\section*{Moisture in an ammonia tonne container, inferred from vapour readings}

\paragraph{Model.} A rigid container of volume $V$ holds $n$ moles of liquid under its vapour at constant temperature. The molar densities $\rho_L>\rho_V$ are constant, and $r=\rho_V/\rho_L$. Water is dilute, with mole fractions $x$ in the liquid and $y=Kx$ in the vapour; $K$ is constant, $0<K<1$. Both phases stay mixed and in equilibrium, the walls hold no water, and withdrawal is from the vapour. Index 0 marks the start.

\paragraph{Problem.} Take $V=1.0$ m$^3$, a molecular mass of $17.03$ amu (molar mass $\mu$), and assumed model densities $\rho_L=35000$ mol/m$^3$ and $\rho_V=400$ mol/m$^3$. The readings are made for the exercise:

\begin{center}
\begin{tabular}{lll}
Reading & Net mass $m$ & Moisture $y$ (molar) \\
\hline
0 & $500$ kg & $12$ ppb \\
1 & $50$ kg & $135$ ppb \\
$d$ & liquid gone, not weighed & $37$ ppm
\end{tabular}
\end{center}

The independent standard errors are $s=5\,\%$ of each $y$ and $\sigma_m=1$ kg on each mass; other inputs are taken as error-free. Find the model's $K$ and $x_0$, with errors, and check them against reading 1.

\paragraph{Forward law.} The vapour holds $g=\rho_VV-rn$ moles, growing as $n$ falls. The total amount is $N=m/\mu=(1-r)n+\rho_VV$. The amount of water is $xM$, with
\begin{equation}
M(n)=n+Kg=(1-Kr)n+K\rho_VV .
\end{equation}
The balance $d(xM)=Kx\,dN$ gives $M\,dx/x=(K-1)\,dn$, hence
\begin{equation}
\frac{y}{y_0}=\frac{x}{x_0}=\left[\frac{M(n)}{M(n_0)}\right]^{(K-1)/(1-Kr)} .
\label{eq:forward}
\end{equation}
Since $M(0)=K\rho_VV>0$, the enrichment stays finite as the liquid runs out. Withdrawing the remaining mixed gas leaves its composition unchanged, so $y_d$ is the value at $n=0$.

\paragraph{Inversion.} Write $L(n)=\ln(y/y_0)=\int_n^{n_0}(1-K)\,dn'/M$. Its sensitivity $S=-\partial L/\partial\ln K$ is
\begin{equation}
\begin{split}
S&=K\int_n^{n_0}\frac{N}{M^2}\,dn'\\
&=\frac{K(1-r)}{(1-Kr)^2}\ln\frac{M_0}{M}
+\frac{K(1-K)}{1-Kr}\left(\frac{g}{M}-\frac{g_0}{M_0}\right).
\end{split}
\end{equation}
The integrand is positive, so $L(0)$ falls monotonically from infinity at $K\to0$ to zero at $K=1$. Any $y_d>y_0$ therefore fixes a unique $K$.

The masses give $n_0=29.3$ kmol and $n_1=2.57$ kmol. Solving $L(0)=\ln(y_d/y_0)=8.03$ yields
\begin{equation}
K=0.0202,\qquad x_0=y_0/K=0.595\ \mathrm{ppm}.
\end{equation}
The last liquid contains $y_d/K=0.18\,\%$ water, consistent with the dilute premise.

\paragraph{Errors.} Work to first order. With $\delta n=\delta m/[\mu(1-r)]$ and $w_i=(1-K)/[\mu(1-r)M(n_i)]$,
\begin{equation}
\delta\ln y_i-\delta\ln y_0=-S_i\,\delta\ln K+w_0\,\delta m_0-w_i\,\delta m_i .
\label{eq:linear}
\end{equation}
For reading $d$ the last term is absent, because $n=0$ needs no weighing. Using $\delta\ln x_0=\delta\ln y_0-\delta\ln K$ and adding independent contributions in quadrature,
\begin{equation}
\sigma_{\ln K}^2=\frac{2s^2+w_0^2\sigma_m^2}{S_d^2},\qquad
\sigma_{\ln x_0}^2=\frac{[1+(S_d-1)^2]s^2+w_0^2\sigma_m^2}{S_d^2}.
\end{equation}
Here $S_d=1.14$ and $w_0\sigma_m=0.20\,\%$. The relative errors are $6.2\,\%$ for $K$ and $4.4\,\%$ for $x_0$.

\paragraph{Check.} Equation~\eqref{eq:forward} predicts $y_1=130$ ppb. Let $D$ be the logarithm of the ratio of reading to prediction, and $q=S_1/S_d$. Eliminating $\delta\ln K$ with \eqref{eq:linear},
\begin{equation}
\delta D=\delta\ln y_1-(1-q)(\delta\ln y_0+w_0\,\delta m_0)-q\,\delta\ln y_d+w_1\,\delta m_1 .
\end{equation}
Quadrature gives $D=0.036\pm0.073$: agreement within one standard error.

Reading 1 cannot replace reading $d$. Its sensitivity is $S_1=0.051$, so at the inferred $K$ the pair 0, 1 would give
\begin{equation}
\sigma_{\ln K}=\frac{\sqrt{2s^2+(w_0^2+w_1^2)\sigma_m^2}}{S_1}=1.4,
\end{equation}
a first-order relative error larger than unity.

The plot below shows $y$ from the forward law against the remaining liquid $n$, for the inferred $K=0.0202$ and for half and twice that value, all starting from $y_0=12$ ppb at $n_0=29.3$ kmol; withdrawal runs from right to left. At reading 1 the three curves still nearly coincide. They separate as $n$ falls towards $K\rho_VV$, which is 8.1 mol for the inferred $K$, and level off at clearly different values, so it is reading $d$ that fixes $K$.

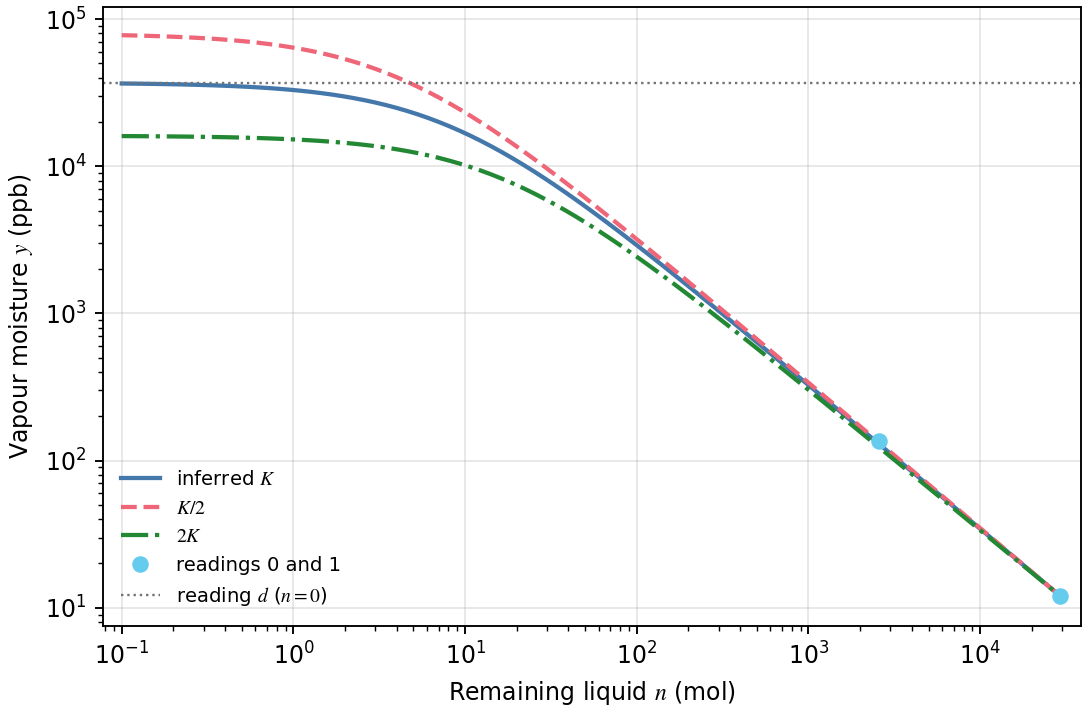

